Student: The Feynman-Bijl relation is supposed to bound an excitation energy of a Bose gas by ½ħ²k²/(mS(k)), where S(k) is an equal-time density correlation. How can a quantity with no time in it limit a frequency?

Lecturer: Through two sums over the same excited states. One gives S(k), and the other is fixed by k and the mass. Take N spinless bosons of mass m in a periodic cube of volume V, with density n = N/V. They interact through a real, even pair potential W(r), with Fourier transform g_q = ∫ W(r) exp(−iq·r) d³r. The letters k, p, q denote wave vectors allowed by the cube. In scalar formulas k is the magnitude, and k ≠ 0. The operators obey [a_p, a†_q] = δ_pq and [a_p, a_q] = 0. With e_p = ½ħ²p²/m and N_p = a†_p a_p, the Hamiltonian is H = K + U, where

K = Σ_p e_p N_p,
U = ½ Σ_(p,p′,q) (g_q/V) a†_(p+q) a†_(p′−q) a_p′ a_p.   (1)

I assume that the sums below converge and that the ground state |0⟩, of energy E_G, is nondegenerate. H commutes with the total momentum and with inversion, so |0⟩ is an eigenstate of both. Inversion reverses momentum, so the momentum of |0⟩ is zero.

Now define the density operator and the static structure factor:

ρ†_k = Σ_p a†_(p+k) a_p,   ρ_k = ρ†_(−k),
S(k) = ⟨ρ_k ρ†_k⟩/N.   (2)

In terms of particle positions, ρ†_k = Σ_j exp(ik·r_j). I write S_0 for the ground-state average and S_T for the thermal one. The trial state is ρ†_k|0⟩, and its squared norm is N S_0(k).

Student: A trial state bounds the ground-state energy from above. Why should this one say anything about an excited state?

Lecturer: Each term of ρ†_k moves one particle from p to p + k, so the trial state has total momentum ħk. It is therefore orthogonal to |0⟩, and it expands in the energy eigenstates |s⟩ of momentum ħk. Call their excitation energies ε_s = E_s − E_G, all positive, and define the weights

w_s = |⟨s|ρ†_k|0⟩|²/N.

Inserting the complete set of these states gives the two sums:

Σ_s w_s = S_0(k),
Σ_s w_s ε_s = ⟨0|ρ_k (H − E_G) ρ†_k|0⟩/N.   (3)

Student: The second one contains the interaction and a ground state that we don't know. I don't see how you can evaluate it.

Lecturer: Turn it into a commutator. The Bose rules give, for any four mode labels,

[a†_α a_β, a†_γ a_δ] = δ_βγ a†_α a_δ − δ_αδ a†_γ a_β.   (4)

Applied to two density operators, this yields

[ρ†_q, ρ†_k] = Σ_p a†_(p+k+q) a_p − Σ_p a†_(p+q+k) a_p = 0.

Next, bring the product ρ†_q ρ_q to normal order. The one commutator needed leaves the number operator, so that

U = ½ Σ_q (g_q/V)(ρ†_q ρ_q − N).

Density operators commute with each other and conserve the particle number. Hence [U, ρ†_k] = 0, whatever the strength of the potential. The kinetic energy remains, and (4) gives

[H, ρ†_k] = Σ_p (e_(p+k) − e_p) a†_(p+k) a_p.

A further use of (4) gives [ρ_k, a†_(p+k) a_p] = N_p − N_(p+k). Therefore

[ρ_k, [H, ρ†_k]] = Σ_p (e_(p+k) − e_p)(N_p − N_(p+k))
= Σ_p (e_(p+k) + e_(p−k) − 2e_p) N_p
= 2e_k N.   (5)

In the second line I shifted p to p − k in the term with N_(p+k). In the third I used |p + k|² + |p − k|² − 2p² = 2k². The bracket is independent of p, so the unknown occupations add up to N.

Student: But (3) has a single product of operators, and (5) is a double commutator with four terms.

Lecturer: Write the four terms out and let H act on |0⟩ wherever it stands at an end. The ground-state average of (5) becomes

⟨0|ρ_k (H − E_G) ρ†_k|0⟩ + ⟨0|ρ†_k (H − E_G) ρ_k|0⟩ = 2e_k N.

Inversion exchanges ρ_k and ρ†_k, leaves H unchanged and multiplies |0⟩ by at most a sign. The two terms are thus equal, and each is N e_k. This is the f-sum rule:

Σ_s w_s ε_s = e_k.   (6)

Its right side is positive, so some weight is nonzero and the trial state does not vanish. Dividing (6) by the first sum in (3) shows that the mean excitation energy of the trial state is e_k/S_0(k).

Student: That is a mean over possibly many levels. Which level does it bound?

Lecturer: Let Δ_k be the smallest ε_s with w_s > 0, the lowest excitation that the density operator reaches. Then

e_k − Δ_k S_0(k) = Σ_s w_s (ε_s − Δ_k) ≥ 0,

because no term of the sum is negative. This gives the Feynman-Bijl relation:

Δ_k ≤ e_k/S_0(k) = ½ħ²k²/(mS_0(k)).   (7)

The sum vanishes if and only if all the weight lies at the single energy Δ_k, that is, if the trial state is an eigenstate of H. The lowest level of momentum ħk lies at or below Δ_k, so it obeys the bound too.

Student: An inequality could be far from saturated. Show me an interacting gas where it is an equality.

Lecturer: Bogoliubov theory provides one, with three further premises. First, g_q equals a constant g > 0 up to a cutoff above every wave number in play. Second, nearly all particles occupy p = 0, and a_0 and a†_0 are replaced by the number √N_0, where N_0 = N − Σ_(p≠0) N_p. Third, we keep H to second order and ρ†_k to first order in the operators with p ≠ 0.

Sort the terms of U by how many condensate operators they contain. Those with four give ½gN_0²/V, which to this order is ½gN²/V − gn Σ_(p≠0) N_p. Those with three are excluded by momentum conservation. Those with two give

(gn/2) Σ_(p≠0) (4N_p + a†_p a†_(−p) + a_p a_(−p)),

where N_0/V has been replaced by n, the difference being of higher order. Adding K and dropping the constant, we get

H_B = Σ_(p≠0) [(e_p + gn) N_p + (gn/2)(a†_p a†_(−p) + a_p a_(−p))].   (8)

Student: That creates and destroys pairs, so the N_p no longer label its eigenstates.

Lecturer: We change to operators whose occupations do. Put

a_p = u_p b_p − v_p b†_(−p),

with u_p and v_p real and even in p. The b_p obey Bose commutation rules if u_p² − v_p² = 1. Substitute into (8), suppressing the index on u and v. Apart from a constant, the coefficients in the sum over p are

for b†_p b_p:   (e_p + gn)(u² + v²) − 2gn uv,
for b†_p b†_(−p) + b_p b_(−p):   (gn/2)(u² + v²) − (e_p + gn) uv.

The second vanishes if u² + v² = (e_p + gn)/E_p and 2uv = gn/E_p, with some positive E_p. The condition (u² + v²)² − (2uv)² = 1 then fixes

E_p = √(e_p (e_p + 2gn)).   (9)

The first coefficient becomes [(e_p + gn)² − (gn)²]/E_p = E_p. Up to a constant, H_B = Σ_(p≠0) E_p b†_p b_p, and its ground state is the vacuum of the quasiparticles b_p. Subtracting the two expressions for u² + v² and 2uv gives

(u_p − v_p)² = e_p/E_p.   (10)

Now take the density operator (2). Its first-order terms are those with p = 0 and p = −k:

ρ†_k = √N (a†_k + a_(−k)) = √N (u_k − v_k)(b†_k + b_(−k)).   (11)

Acting on the vacuum, b_(−k) gives zero and b†_k gives one quasiparticle. The trial state is therefore an eigenstate, with Δ_k = E_k, and its norm gives

S_0(k) = e_k/E_k.   (12)

This is (7) with the equality sign.

Student: You truncated both H and ρ†_k. The sum rule was proved for the full operators, so the truncation might have broken it.

Lecturer: We obtained (12) without the sum rule, so we can check. There is one weight, e_k/E_k, at one energy, E_k. Their product is e_k, as (6) requires.

Student: Then is the single quasiparticle the lowest state of momentum ħk?

Lecturer: That does not follow. By (9), E_k/k increases with k. If the cube allows the wave vector k/2, two quasiparticles with that wave vector have total momentum ħk and energy 2E_(k/2) < E_k. The operator (11) changes the number of quasiparticles by one, so this state has zero weight. The equality concerns Δ_k, the lowest level that the density operator reaches.

Student: So far the gas is in its ground state. What happens at a temperature T?

Lecturer: Keep the three premises, so that T must leave nearly all particles in the condensate, and average with the weight exp(−H_B/(k_B T)), where k_B is Boltzmann's constant. The modes are independent oscillators with mean occupation

n̄_k = 1/(exp(E_k/(k_B T)) − 1).

The averages of b_k b_(−k) and of its adjoint vanish, because these operators change the occupations. From (10) and (11),

S_T(k) = (e_k/E_k)(⟨b_k b†_k⟩ + ⟨b†_(−k) b_(−k)⟩) = (e_k/E_k)(1 + 2n̄_k).

With y = E_k/(k_B T), we have 1 + 2/(exp(y) − 1) = (exp(y) + 1)/(exp(y) − 1) = coth(y/2). Hence

S_T(k) = (e_k/E_k) coth(E_k/(2k_B T)).   (13)

For long waves, let the cube be large enough to treat k as continuous, and define

c = √(gn/m),   x = ħk/(2mc).

Then e_k = 2mc²x² and E_k = 2mc²x√(1 + x²) = ħck√(1 + x²). The phonon regime is x² ≪ 1, where E_k tends to ħck, so c is the speed of sound. At T = 0 the hyperbolic cotangent is 1, and

S_0(k) = x/√(1 + x²) → ħk/(2mc) for x → 0.   (14)

At fixed T > 0, a small enough k makes E_k ≪ k_B T. The hyperbolic cotangent then approaches 2k_B T/E_k, and S_T approaches 2k_B T e_k/E_k² = k_B T/(mc²(1 + x²)). Thus

S_T(k) → k_B T/(mc²) for k → 0.   (15)

Student: Those disagree. One vanishes linearly in k and the other tends to a constant. And if I insert the constant into (7), I get a bound that falls as k², below the phonon energy ħck.

Lecturer: The two forms belong to different ranges of E_k/(k_B T). Within the phonon regime, (13) reduces to ħk/(2mc) for ħck ≫ k_B T and to k_B T/(mc²) for ħck ≪ k_B T. As for the insertion, (7) was derived for the ground state, from which every transition raises the energy. In the thermal state, b_(−k) in (11) can also remove a quasiparticle. There is a weight (e_k/E_k)(1 + n̄_k) at the energy transfer +E_k and a weight (e_k/E_k) n̄_k at −E_k. The weights add in S_T, but they subtract in the energy-weighted sum, which remains e_k. The mean energy transfer is

e_k/S_T(k) = E_k tanh(E_k/(2k_B T)) < E_k.   (16)

So the structure factor in (7) has to be S_0.

Student: Then which of the two is the strength of a Bragg line?

Lecturer: Define the probe first. Two laser beams whose wave vectors differ by k and whose angular frequencies differ by ω > 0 are taken to give each atom the potential energy A cos(k·r − ωt), with a real amplitude A. Summed over the atoms, this is

H′(t) = (A/2)(ρ†_k exp(−iωt) + ρ_k exp(iωt)).

Assume that A is weak enough for lowest-order perturbation theory and that the pulse is long compared with ħ/Δ_k, so that Fermi's golden rule applies. The signal is the rate at which the gas gains momentum P along k. From the ground state, the first term of H′ supplies the energy ħω and the momentum ħk. The second would need a level below the ground state. Therefore

dP/dt = ħk (2π/ħ)(A/2)² N Σ_s w_s δ(ħω − ε_s).   (17)

Integrating over ω gives a factor 1/ħ from each delta function, and (3) gives

∫ (dP/dt) dω = (πkA²N/(2ħ)) S_0(k).   (18)

I define the line strength as this area divided by πkA²N/(2ħ). At T = 0 it is S_0(k), and by (6) the centroid of the spectrum is at ħω = e_k/S_0(k). For the ideal gas in its ground state E_k = e_k, so the strength is 1.

At T > 0, use (11). The resonant terms are b†_k exp(−iωt) and b_k exp(iωt). The first adds momentum ħk at a rate proportional to 1 + n̄_k, and the second removes it at a rate proportional to n̄_k, with the same prefactor. The difference is

dP/dt = (πkA²N/2)(e_k/E_k)[(1 + n̄_k) − n̄_k] δ(ħω − E_k).   (19)

The occupation cancels. Within Bogoliubov theory, the line strength at any allowed temperature is S_0(k), whereas the equal-time fluctuations are given by S_T(k).

Student: Give me numbers, including a check that the condensate really holds nearly all the atoms.

Lecturer: Take a uniform model gas of bosonic atoms, with m = 22.99 amu, at density 3 × 10¹⁴ cm⁻³ and temperature 100 nK. Write g = 4πħ²a_s/m, which defines a length a_s, and assume a_s = 3 nm. The results belong to this model. It has gn/h = 4.97 kHz, where h = 2πħ, and c = 9.29 mm/s.

The transformation to quasiparticles gives ⟨N_p⟩ = v_p² + (u_p² + v_p²) n̄_p, with v_p² = [(e_p + gn)/E_p − 1]/2. The fraction outside the condensate is (1/n) ∫ ⟨N_p⟩ d³p/(2π)³. This integral converges, so I send the cutoff to infinity. Numerical integration gives 0.43 % from the first term and 0.18 % from the second. Their sum is 0.60 %, consistent with the second premise.

Let the beams have wavelength λ = 600 nm and cross at an angle θ = 0.1 rad. With their wave numbers taken as equal, k = (4π/λ) sin(θ/2) = 1.05 × 10⁶ m⁻¹. Then x = 0.156 and x² = 0.0242, which is in the phonon regime.

The free-particle frequency is e_k/h = 0.241 kHz, while (9) puts the line at E_k/h = 1.57 kHz. Equation (12) gives S_0 = 0.154, against 0.156 from the phonon form ħk/(2mc).

The mode has thermal occupation n̄_k = 0.892. The weights for adding and removing a quasiparticle are 0.291 and 0.137. Their sum is S_T = 0.428, against 0.419 from the limit k_B T/(mc²). Their difference is the Bragg line strength, 0.154 of the ideal-gas value. Dividing the free-particle frequency by this strength gives 1.57 kHz, the frequency of the line, as the equality in (7) requires.

At which wave numbers does the Bragg line strength differ from the equal-time fluctuations? The plot shows S_0 from (12) and S_T from (13) against x for this gas at T = 100 nK, with our probe marked at x = 0.156. The curves merge at large x, where E_k ≫ k_B T, and approach the ideal-gas value 1, but toward long waves S_0 falls as ħk/(2mc) while S_T levels off at k_B T/(mc²) = 0.419.

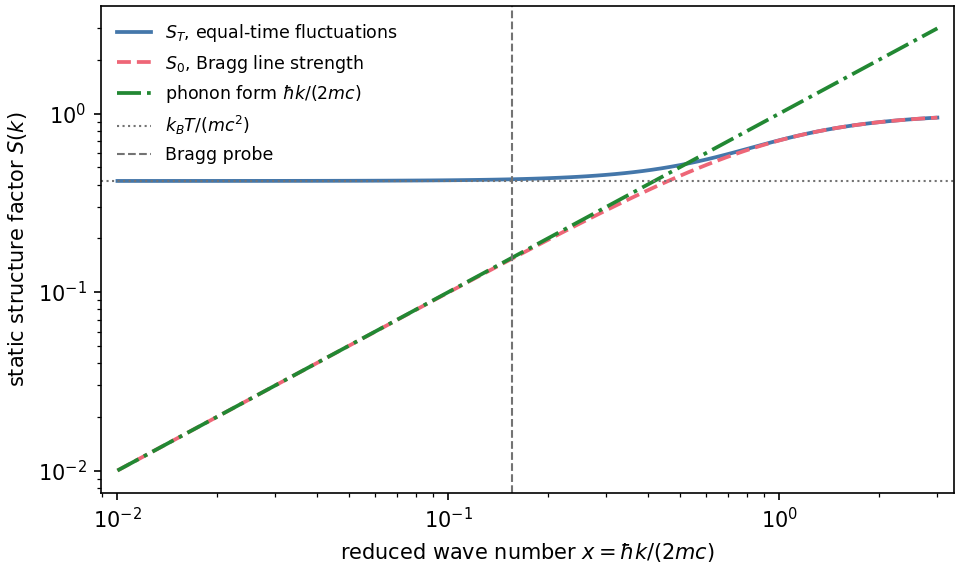

